# Remark on the 70 kJ/mol rule for surface coverage

The authors want the temperature $T_r$ at which 99% of an adsorbed precursor layer reacts within 1 s. They recommend assuming a full surface for any precursor that binds more strongly than 70 kJ/mol, and a nearly bare one below 65 kJ/mol. Their evidence is a calculation for one model compound with a reaction barrier of 110 kJ/mol, in which adsorption and desorption balance at 1 Torr. The covered fraction of sites is $\theta$.

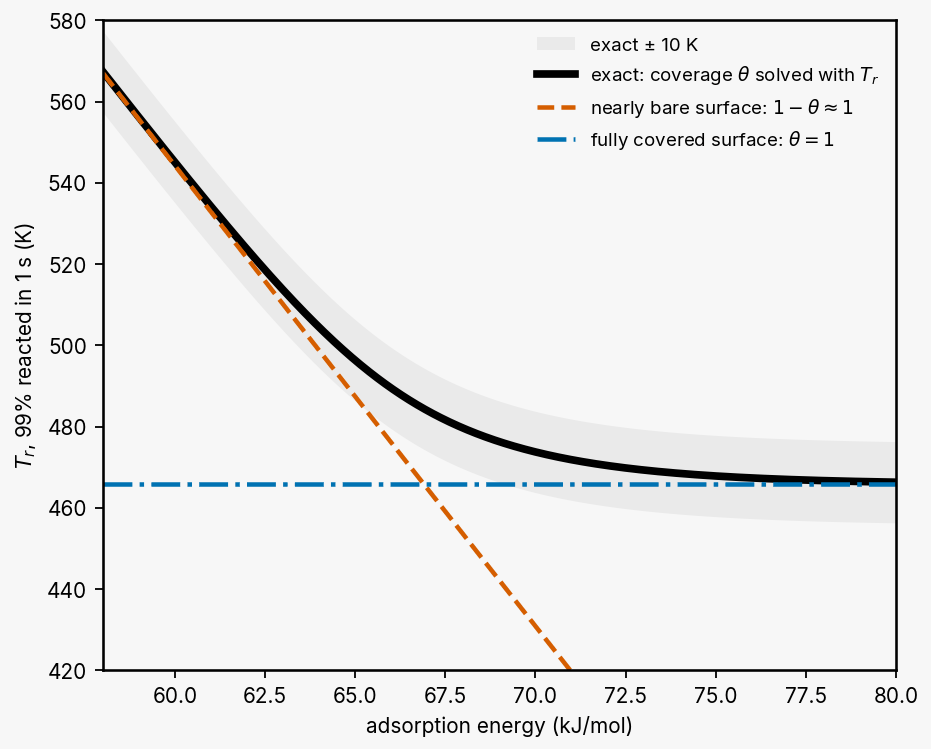

## What the figure supports

For this compound, the grey band makes the choice clear. Follow the two coloured lines and note where each lies inside it. Between the two ranges is a gap, about 4 kJ/mol wide, where neither does and only the black curve will serve.

The options also differ in what they ask of the user:

- **Fully covered (blue).** The line is flat, so no adsorption energy is needed. For strong binders this is the most economical choice.
- **Nearly bare (orange).** This needs the same inputs as the full solution, but it explains the slope. Stronger binding puts more molecules on the surface, and the effective barrier becomes the reaction barrier minus the adsorption energy. The line falls by about 11 K per kJ/mol, so at the left edge an error of 1 kJ/mol in binding matters more than the choice between orange and black.
- **Coverage solved with $T_r$ (black).** This is indispensable in the bend, and safe elsewhere if its inputs are known.

## Why the rule does not follow

The horizontal axis shows only the adsorption energy, but coverage also depends on how readily molecules leave. The calculation fixes the desorption prefactor at $10^{13}\ \mathrm{s^{-1}}$. Large molecules often have a higher one, because they gain more entropy on leaving.

The crossing of the coloured lines shows what this does. There, half the sites are occupied at the blue line's temperature, about 466 K. If the prefactor is raised to $10^{15}\ \mathrm{s^{-1}}$, keeping that half coverage requires extra binding of

$$
RT\ln 100 = 8.314\times 466\times 4.605\ \mathrm{J/mol} \approx 18\ \mathrm{kJ/mol}.
$$

Add this to the crossing energy read from the figure: the new crossing lies beyond the right-hand edge. A precursor binding with 80 kJ/mol, where blue and black now almost coincide, would then be on the poorly covered side, and the blue line would underestimate its $T_r$ by more than 10 K.

I therefore ask for two additions:

1. The figure repeated with a prefactor of $10^{15}\ \mathrm{s^{-1}}$ and an axis extended to about 100 kJ/mol.
2. For each precursor to which the rule is applied, an estimate of the desorption prefactor, together with its own barrier and the pressure at the surface.

The rule could then be stated in terms of coverage at the predicted temperature. A threshold in adsorption energy alone holds only for the conditions drawn.